\section*{Premises and conventions}

I want to show that a least-squares fit to atomistic forces selects minus the gradient of the many-body potential of mean force, and to find what the fit gives in a finite basis. I use four premises.

\textbf{P1.} A finite set of classical atoms, with masses $m_i$ and positions $r=(\mathbf r_1,\mathbf r_2,\dots)$ in unbounded $D$-dimensional space, is in canonical equilibrium at temperature $T$, with $\beta=1/k_BT$. The potential energy $u(r)$ is continuously differentiable and confining, so that the averages
\begin{equation}
\langle A\rangle=\frac1Z\int dr\,A(r)\,e^{-\beta u(r)},\qquad Z=\int dr\,e^{-\beta u(r)}
\end{equation}
are normalisable.

\textbf{P2.} There are $N$ disjoint, non-empty groups of atoms $S_I$, and an atom may belong to no group. The coarse-grained site $I$ is the centre of mass of $S_I$, and the force assigned to it is the total force on the group:
\begin{equation}
M_Ir=\frac{\sum_{i\in S_I}m_i\mathbf r_i}{\sum_{i\in S_I}m_i},\qquad
\mathbf f_I(r)=-\sum_{i\in S_I}\nabla_i u(r).
\label{eq:map}
\end{equation}
I write $Mr=(M_1r,\dots,M_Nr)$, denote a configuration of sites by $R=(\mathbf R_1,\dots,\mathbf R_N)$, and use $\nabla_I$ for the gradient with respect to $\mathbf R_I$.

\textbf{P3.} The forces $\mathbf f_I$ have finite mean squares. The constrained integral
\begin{equation}
\Omega(R)=\int dr\,e^{-\beta u(r)}\,\delta(Mr-R)
\end{equation}
is finite, positive and continuously differentiable, and its derivatives may be taken under the integral sign.

The probability density of the sites and the potential of mean force are then
\begin{equation}
p(R)=\frac{\Omega(R)}{Z},\qquad W(R)=-k_BT\ln\frac{\Omega(R)}{\Omega_0},
\label{eq:W}
\end{equation}
where the constant $\Omega_0$ makes the argument of the logarithm dimensionless and sets the zero of $W$. The average at fixed $R$ is
\begin{equation}
\langle A\rangle_R=\frac{1}{\Omega(R)}\int dr\,A(r)\,e^{-\beta u(r)}\,\delta(Mr-R).
\label{eq:cond}
\end{equation}

\textbf{P4.} A trial force field $F=(\mathbf F_1,\dots,\mathbf F_N)$ is a function of $R$ with finite norm in the scalar product
\begin{equation}
(F,H)=\int dR\,p(R)\sum_I\mathbf F_I(R)\cdot\mathbf H_I(R),\qquad \|F\|^2=(F,F).
\label{eq:norm}
\end{equation}

The functional to be minimised is
\begin{equation}
\chi^2[F]=\Big\langle\sum_I\big|\mathbf f_I(r)-\mathbf F_I(Mr)\big|^2\Big\rangle ,
\label{eq:chi}
\end{equation}
which I do not divide by the number of sites or of components.

\section*{Step 1: the mean force is minus the gradient of $W$}

Let $\tau_I(\boldsymbol\epsilon)$ be the displacement that moves every atom of $S_I$ by the vector $\boldsymbol\epsilon$ and leaves all other atoms in place. The mass weights in \eqref{eq:map} sum to one, so site $I$ moves by $\boldsymbol\epsilon$. The groups are disjoint, so no other site moves:
\begin{equation}
M_J\big(r+\tau_I(\boldsymbol\epsilon)\big)=M_Jr+\delta_{IJ}\,\boldsymbol\epsilon .
\end{equation}
Let $R^\epsilon$ be $R$ with $\mathbf R_I$ replaced by $\mathbf R_I+\boldsymbol\epsilon$. In $\Omega(R^\epsilon)$ I substitute $r=r'+\tau_I(\boldsymbol\epsilon)$. This translation has unit Jacobian and takes $\boldsymbol\epsilon$ out of the delta function:
\begin{equation}
\Omega(R^\epsilon)=\int dr'\,e^{-\beta u(r'+\tau_I(\boldsymbol\epsilon))}\,\delta(Mr'-R).
\end{equation}
By the chain rule, the gradient of $u(r'+\tau_I(\boldsymbol\epsilon))$ with respect to $\boldsymbol\epsilon$ at $\boldsymbol\epsilon=0$ is $\sum_{i\in S_I}\nabla_iu=-\mathbf f_I$. Differentiating under the integral, as P3 allows, I get $\nabla_I\Omega=\beta\,\Omega\,\langle\mathbf f_I\rangle_R$. With \eqref{eq:W} this becomes
\begin{equation}
\mathbf F^0_I(R)\equiv\langle\mathbf f_I\rangle_R=-\nabla_IW(R)=k_BT\,\frac{\nabla_Ip(R)}{p(R)} .
\label{eq:meanforce}
\end{equation}
The Cauchy--Schwarz inequality gives $|\mathbf F^0_I|^2\le\langle|\mathbf f_I|^2\rangle_R$, so by P3 the field $F^0$ has finite norm and is itself a trial field.

\section*{Step 2: the variational principle}

Inserting $1=\int dR\,\delta(Mr-R)$ in an average and using \eqref{eq:cond}, I find for any function $H$ of the site positions
\begin{equation}
\big\langle A(r)\,H(Mr)\big\rangle=\int dR\,p(R)\,\langle A\rangle_R\,H(R).
\label{eq:tower}
\end{equation}
I define the fluctuating force $\boldsymbol\eta_I(r)=\mathbf f_I(r)-\mathbf F^0_I(Mr)$. By \eqref{eq:meanforce} it has $\langle\boldsymbol\eta_I\rangle_R=0$ at every $R$. Equation \eqref{eq:tower} then shows that it is orthogonal to every trial field $H$:
\begin{equation}
\Big\langle\sum_I\boldsymbol\eta_I(r)\cdot\mathbf H_I(Mr)\Big\rangle=0 .
\label{eq:orth}
\end{equation}
Now I write $\mathbf f_I-\mathbf F_I=\boldsymbol\eta_I-(\mathbf F_I-\mathbf F^0_I)$ in \eqref{eq:chi} and expand the square:
\begin{equation}
\chi^2[F]=\Big\langle\sum_I|\boldsymbol\eta_I|^2\Big\rangle
-2\Big\langle\sum_I\boldsymbol\eta_I\cdot(\mathbf F_I-\mathbf F^0_I)\Big\rangle
+\Big\langle\sum_I|\mathbf F_I-\mathbf F^0_I|^2\Big\rangle .
\end{equation}
The first term is $\chi^2[F^0]$. The second vanishes by \eqref{eq:orth} with $H=F-F^0$. The third is the squared norm \eqref{eq:norm}, by \eqref{eq:tower} with $A=1$. Hence
\begin{equation}
\chi^2[F]=\chi^2[F^0]+\|F-F^0\|^2 .
\label{eq:principle}
\end{equation}

This is the variational principle. Since $p>0$, the norm vanishes if and only if $F=F^0$ almost everywhere, so $F^0$ is the unique minimiser. The minimum $\chi^2[F^0]$ is the variance of the forces at fixed $R$, summed over sites and averaged over $R$; it is set by $u$, $T$ and the mapping (the groups and their mass weights), and no trial field can go below it. If a continuously differentiable potential $U(R)$ has $-\nabla_IU=\mathbf F^0_I$, then $U-W$ is constant, and the Boltzmann distribution of $U$ at temperature $T$ is $p(R)$.

\section*{Step 3: a finite basis gives a projection}

I choose finitely many linearly independent trial fields $B_\alpha$, with site components $\mathbf B_{I,\alpha}(R)$, and set $F=\sum_\alpha c_\alpha B_\alpha$. Equation \eqref{eq:chi} becomes a quadratic function of the coefficients,
\begin{equation}
\chi^2(c)=\Big\langle\sum_I|\mathbf f_I|^2\Big\rangle-2\,c^{\mathsf T}b+c^{\mathsf T}Gc ,
\label{eq:quad}
\end{equation}
with
\begin{equation}
G_{\alpha\gamma}=(B_\alpha,B_\gamma),\qquad
b_\alpha=\Big\langle\sum_I\mathbf f_I\cdot\mathbf B_{I,\alpha}\Big\rangle=(F^0,B_\alpha).
\label{eq:Gb}
\end{equation}
The last equality follows from \eqref{eq:orth}. The matrix $G$ is symmetric, and it is positive definite because $c^{\mathsf T}Gc=\|\sum_\alpha c_\alpha B_\alpha\|^2>0$ for $c\ne0$. Setting the gradient of \eqref{eq:quad} to zero therefore gives a unique minimiser $c^*$, the solution of
\begin{equation}
Gc^*=b .
\label{eq:normal}
\end{equation}
With $F^*=\sum_\alpha c^*_\alpha B_\alpha$, row $\alpha$ of this equation reads $(B_\alpha,F^*-F^0)=0$. Thus $F^*$ is the orthogonal projection of the mean force onto the span of the basis. For any $F$ in that span, $F-F^*$ is orthogonal to $F^*-F^0$, and \eqref{eq:principle} splits further:
\begin{equation}
\chi^2(c)=\chi^2[F^0]+\|F^*-F^0\|^2+(c-c^*)^{\mathsf T}G\,(c-c^*).
\label{eq:three}
\end{equation}
The three terms are the costs of the mapping, of the basis and of the choice of coefficients. Enlarging the basis cannot raise the second term, because the old $F^*$ stays in the span.

\section*{Step 4: eliminating the forces}

I now require in addition that each $B_\alpha$ be continuously differentiable, that its divergence have a finite average, and that $pB_\alpha$ decay fast enough for its flux through a large sphere to vanish. I insert the last form of \eqref{eq:meanforce} in \eqref{eq:Gb} and integrate by parts:
\begin{equation}
b_\alpha=k_BT\int dR\sum_I\mathbf B_{I,\alpha}\cdot\nabla_Ip
=-k_BT\Big\langle\sum_I\nabla_I\cdot\mathbf B_{I,\alpha}\Big\rangle .
\label{eq:bstruct}
\end{equation}
Both $G$ and $b$ are now averages of known functions of $R$. The temperature and the distribution of site positions thus determine $c^*$.

\section*{Step 5: the generalised Yvon--Born--Green equation}

I specialise to central pair forces, sorted into classes $\lambda$. Each site $I$ has a fixed list $\mathcal N_\lambda(I)$ of partners in class $\lambda$. A pair belongs to at most one class, the lists are symmetric between mobile sites, and a partner may also be an immobile anchor. Sums over $I$ run over the mobile sites. With $s_{IJ}=|\mathbf R_I-\mathbf R_J|$ and $\mathbf e_{IJ}=(\mathbf R_I-\mathbf R_J)/s_{IJ}$, the trial field is
\begin{equation}
\mathbf F_I=\sum_\lambda\sum_{J\in\mathcal N_\lambda(I)}\Phi_\lambda(s_{IJ})\,\mathbf e_{IJ}.
\label{eq:pair}
\end{equation}
Positive $\Phi_\lambda$ means repulsion, and the field derives from pair potentials with slopes $-\Phi_\lambda$. Each basis field belongs to one class $\lambda(\alpha)$ and is built from a radial function $\phi_\alpha$:
\begin{equation}
\mathbf B_{I,\alpha}=\sum_{J\in\mathcal N_{\lambda(\alpha)}(I)}\phi_\alpha(s_{IJ})\,\mathbf e_{IJ},\qquad
\Phi_\lambda=\sum_{\alpha:\,\lambda(\alpha)=\lambda}c_\alpha\phi_\alpha .
\end{equation}

The product $\mathbf B_{I,\alpha}\cdot\mathbf B_{I,\gamma}$ is a double sum over partners $J$ and $L$ of the same site. Terms with $J=L$ involve two sites and have $\mathbf e_{IJ}\cdot\mathbf e_{IJ}=1$; terms with $J\ne L$ involve three. I collect them in a two-body and a three-body correlation function:
\begin{equation}
P_\lambda(s)=\Big\langle\sum_I\sum_{J\in\mathcal N_\lambda(I)}\delta(s-s_{IJ})\Big\rangle ,
\end{equation}
\begin{equation}
Q_{\lambda\mu}(s,s')=\Big\langle\sum_I\sum_{J\in\mathcal N_\lambda(I)}\ \sum_{L\in\mathcal N_\mu(I),\,L\ne J}
\mathbf e_{IJ}\cdot\mathbf e_{IL}\,\delta(s-s_{IJ})\,\delta(s'-s_{IL})\Big\rangle .
\end{equation}
For $\lambda=\lambda(\alpha)$ and $\mu=\lambda(\gamma)$ the matrix element is then
\begin{equation}
G_{\alpha\gamma}=\delta_{\lambda\mu}\int ds\,P_\lambda\,\phi_\alpha\phi_\gamma
+\iint ds\,ds'\,\phi_\alpha(s)\,Q_{\lambda\mu}(s,s')\,\phi_\gamma(s').
\label{eq:Gsplit}
\end{equation}

For $b$ I need the divergence. From $\nabla_Is_{IJ}=\mathbf e_{IJ}$ and $\nabla_I\cdot\mathbf e_{IJ}=(D-1)/s_{IJ}$, each term of the basis field has divergence $\phi_\alpha'+(D-1)\phi_\alpha/s$ at $s=s_{IJ}$. I take $P_\lambda$ to be continuously differentiable and $P_\lambda\phi_\alpha$ to vanish at both ends of the range of $s$. Equation \eqref{eq:bstruct} and one more integration by parts give
\begin{equation}
\begin{aligned}
b_\alpha&=-k_BT\int ds\,P_\lambda\Big(\phi_\alpha'+\frac{D-1}{s}\,\phi_\alpha\Big)\\
&=k_BT\int ds\,\phi_\alpha\Big(P_\lambda'-\frac{D-1}{s}\,P_\lambda\Big).
\end{aligned}
\label{eq:bpair}
\end{equation}
The last bracket equals $P_\lambda\,d\ln g_\lambda/ds$ wherever $P_\lambda>0$, with the radial distribution $g_\lambda\propto P_\lambda/s^{D-1}$. I multiply \eqref{eq:Gsplit} by $c_\gamma$, sum over $\gamma$ and subtract the result from \eqref{eq:bpair}:
\begin{equation}
b_\alpha-(Gc)_\alpha=\int ds\,\phi_\alpha(s)\,\Delta_{\lambda(\alpha)}(s),
\label{eq:weak}
\end{equation}
where $\Delta_\lambda$ is the left side minus the right side of
\begin{equation}
k_BT\,P_\lambda(s)\,\frac{d\ln g_\lambda}{ds}
=P_\lambda(s)\,\Phi_\lambda(s)+\sum_\mu\int ds'\,Q_{\lambda\mu}(s,s')\,\Phi_\mu(s').
\label{eq:ybg}
\end{equation}
This is the generalised Yvon--Born--Green equation. After division by $P_\lambda$, it expresses the mean force along a pair at separation $s$ as the direct force plus the projected forces from third sites. The derivation did not assume that $W$ is a sum of pair terms, and in this sense the equation is generalised.

By \eqref{eq:weak}, $Gc=b$ is equivalent to \eqref{eq:ybg} projected on each basis function. If $\Phi_\lambda$ minimises $\chi^2$ among all fields of the form \eqref{eq:pair}, the projection vanishes for every smooth $\phi$ of compact support inside the range of $s$. A continuous $\Delta_\lambda$ then vanishes pointwise, by the fundamental lemma of the calculus of variations. Conversely, a solution of \eqref{eq:ybg} makes the first variation of $\chi^2$ vanish, and since the second variation is non-negative, it is a minimiser.

\section*{Illustration: a harmonic chain with every second atom removed}

\subsection*{Mean force and irreducible residual}

I take $D=1$, atom $0$ fixed at $r_0=0$, and $2N$ mobile atoms of mass $m$, with $N\ge2$ and the far end free. Springs of stiffness $\kappa$ and rest length $a$ join neighbours:
\begin{equation}
u=\frac\kappa2\sum_{i=1}^{2N}x_i^2,\qquad x_i=r_i-r_{i-1}-a .
\end{equation}
Each group consists of one even atom, so $R_I=r_{2I}$, with the anchor $R_0=0$. The odd atoms belong to no group, as P2 permits. I introduce
\begin{equation}
\begin{aligned}
y_I&=x_{2I-1}+x_{2I}=R_I-R_{I-1}-2a,\\
z_I&=x_{2I-1}-x_{2I}=2r_{2I-1}-R_{I-1}-R_I,
\end{aligned}
\end{equation}
which turn the energy into $u=(\kappa/4)\sum_I(y_I^2+z_I^2)$. All $y_I$ and $z_I$ are therefore independent Gaussian variables of zero mean and a common variance $\sigma^2$, and P3 holds. At fixed $R$, integrating over a removed atom means integrating over its $z_I$, which gives a factor independent of $R$. Hence
\begin{equation}
W=\frac K2\sum_{I=1}^Ny_I^2+\text{const},\qquad K=\frac\kappa2,\qquad \sigma^2=\frac{k_BT}{K}.
\label{eq:Wchain}
\end{equation}
With the conventions $x_{2N+1}=y_{N+1}=z_{N+1}=0$, the force on a retained atom is
\begin{equation}
f_I=\kappa\,(x_{2I+1}-x_{2I})=K(y_{I+1}-y_I)+K(z_{I+1}+z_I).
\end{equation}
The second term averages to zero at fixed $R$ and is $\eta_I$. The first is $F^0_I$ and equals $-\partial W/\partial R_I$, in agreement with \eqref{eq:meanforce}. Each of the two terms has mean square $2\sigma^2K^2$ for $I<N$ and $\sigma^2K^2$ for $I=N$, so
\begin{equation}
\chi^2[F^0]=\|F^0\|^2=(2N-1)\,K\,k_BT .
\label{eq:floor}
\end{equation}
By \eqref{eq:principle} with $F=0$, half of the total mean-square force on the retained atoms is thus beyond the reach of any trial field.

\subsection*{Projection on two springs}

I use the classes $\lambda=|I-J|=1,2$. On the line I take the signed separation $s_{IJ}=e_{IJ}(R_I-R_J)$ with $e_{IJ}=\operatorname{sgn}(I-J)$. Then $\partial s_{IJ}/\partial R_I=e_{IJ}$ and $\partial e_{IJ}/\partial R_I=0$, so Step 5 holds with $D=1$ and $s$ running over the whole real axis. The basis functions are $\phi_\lambda=-(s-2\lambda a)$, which makes $c_1$ and $c_2$ spring constants:
\begin{equation}
\begin{aligned}
B_{I,1}&=y_{I+1}-y_I,\\
B_{I,2}&=[I\le N-2]\,(y_{I+1}+y_{I+2})-[I\ge2]\,(y_{I-1}+y_I).
\end{aligned}
\end{equation}
A square bracket is $1$ if its condition holds and $0$ otherwise. Summed over $I$, the two fields contain $n_1=2N-1$ and $n_2=2N-3$ pair terms.

Terms on opposite sides of a site share no $y$ and are uncorrelated. The mean square of a class-$\lambda$ term is $\lambda\sigma^2$. Each class-2 term shares one $y$ with the class-1 term on the same side, and their product averages to $\sigma^2$. Every term has divergence $-1$, which fixes $b$ through \eqref{eq:bstruct}. Therefore
\begin{equation}
G=\sigma^2\begin{pmatrix}n_1&n_2\\ n_2&2n_2\end{pmatrix},\qquad
b=k_BT\begin{pmatrix}n_1\\ n_2\end{pmatrix}.
\label{eq:Gchain}
\end{equation}
The diagonal comes from $P_\lambda$ and the off-diagonal element from $Q_{12}$. The determinant $\sigma^4n_2(2N+1)$ is positive, and $b$ is $K$ times the first column of $G$. So $c^*=(K,0)$ and $F^*=F^0$.

I check this solution in \eqref{eq:ybg}. Let $t=s-2\lambda a$, and let $\rho_\lambda$ be the normalised Gaussian of zero mean and variance $\lambda\sigma^2$. Then $P_\lambda=n_\lambda\rho_\lambda(t)$, and the left side is $-(K/\lambda)\,t\,P_\lambda$. A first neighbour on the side of $I$ opposite to $J$ contributes nothing to the integral, because its bond is independent of $s_{IJ}$ and $\Phi_1$ has zero mean. For $\lambda=1$ the right side is thus $P_1\Phi_1=-KtP_1$, as required. For $\lambda=2$ the direct force is zero, and the site between $I$ and $J$ contributes
\begin{equation}
n_2\int dy\,\rho_1(y)\,\rho_1(t-y)\,(-Ky)=-\frac K2\,t\,n_2\,\rho_2(t).
\end{equation}
Here the symmetry $y\to t-y$ lets me replace the factor $y$ by $t/2$, and the remaining convolution is $\rho_2$. The three-body term supplies the whole mean force between second neighbours.

Two other choices show the remaining terms of \eqref{eq:three}. With $B_2$ as the sole basis field, \eqref{eq:normal} gives $c_2=b_2/G_{22}=K/2$. With both fields but $Q$ omitted, $G$ is diagonal and $c=(K,K/2)$. Since $F^0$ has the coefficients $(K,0)$, the matrix \eqref{eq:Gchain} gives the distances
\begin{equation}
\|F-F^0\|^2=
\begin{cases}
(n_1-n_2/2)\,K\,k_BT, & c=(0,K/2),\\
(n_2/2)\,K\,k_BT, & c=(K,K/2).
\end{cases}
\label{eq:excess}
\end{equation}
The first is a cost of the basis and the second a cost of the coefficients. Under a uniform stretch $y_I=y$, the $N-1$ second-neighbour springs of the model without $Q$ add $(N-1)Ky^2$ to the energy $NKy^2/2$ of \eqref{eq:Wchain}. They multiply the stiffness for this deformation by $(3N-2)/N$.

\subsection*{Numbers}

I take the silicon mass $m=28.085$ amu, $T=300$ K and $N=10$; the length $a$ has dropped out. To fix $\kappa$, I insert a wave of wavenumber $q$ in the equation of motion $m\ddot r_i=\kappa(r_{i+1}-2r_i+r_{i-1})$ of the infinite chain, which gives $m\omega^2=4\kappa\sin^2(qa/2)$. As a model assumption I set the highest frequency equal to $2\pi c_{\rm light}\tilde\nu$, where $\tilde\nu=517$ cm$^{-1}$ is the transverse optical wavenumber of silicon (compiled value, Ioffe Institute). The results below belong to this model chain.

The atomistic stiffness is $\kappa=m(2\pi c_{\rm light}\tilde\nu)^2/4=6.90$ eV/\AA$^2$. It gives $K=3.45$ eV/\AA$^2$ and $\sigma=8.66$ pm. The elements of \eqref{eq:Gchain} are $G_{11}=0.142$ \AA$^2$, $G_{12}=0.127$ \AA$^2$, $G_{22}=0.255$ \AA$^2$, $b_1=0.491$ eV and $b_2=0.439$ eV. Equations \eqref{eq:principle}, \eqref{eq:floor} and \eqref{eq:excess} give the following values, with spring constants in eV/\AA$^2$ and the last two columns in (eV/\AA)$^2$.

\begin{center}
\begin{tabular}{lcccc}
\hline
Trial field & $c_1$ & $c_2$ & $\|F-F^0\|^2$ & $\chi^2$\\
\hline
Zero force & 0 & 0 & 1.69 & 3.39 \\
Projection on $B_2$ & 0 & 1.73 & 0.937 & 2.63 \\
Both springs, $Q$ omitted & 3.45 & 1.73 & 0.758 & 2.45 \\
Both springs, $Gc=b$ & 3.45 & 0 & 0 & 1.69 \\
\hline
\end{tabular}
\end{center}

Omitting the three-body correlations makes the chain too stiff under uniform stretch by a factor of 2.8. The full projection recovers the mean force, with one spring of stiffness $\kappa/2$ between neighbouring sites, and leaves on each interior site a fluctuating force of root-mean-square size $\sqrt{2\sigma^2K^2}=0.422$ eV/\AA.

Only the parabola with $c_1=K$ touches the floor $\chi^2[F^0]=1.69$ (eV/\AA)$^2$, at $c_2=0$, when I plot the residual \eqref{eq:quad} against $c_2$ for $c_1=K$ and for $c_1=0$, with $N=10$ and $T=300$ K. Omitting $Q$ moves the fit up this parabola to $c_2=K/2$, at a cost of the coefficients of 0.758 (eV/\AA)$^2$. The parabola for $B_2$ alone has its minimum at that same $c_2$ and stays above the floor by the cost of the basis, 0.937 (eV/\AA)$^2$.

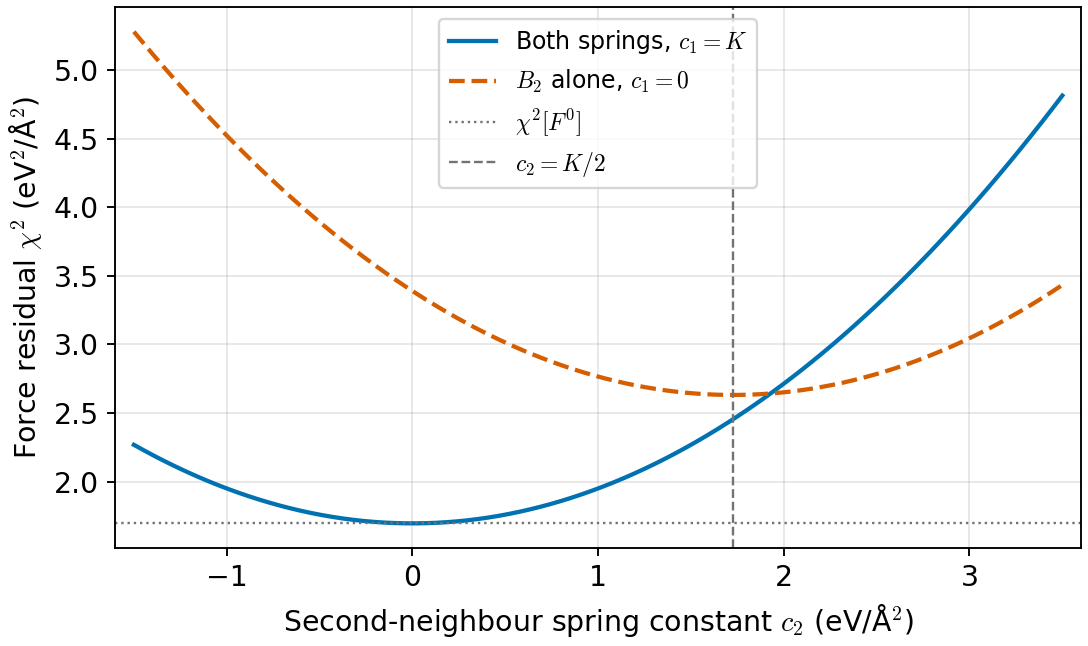

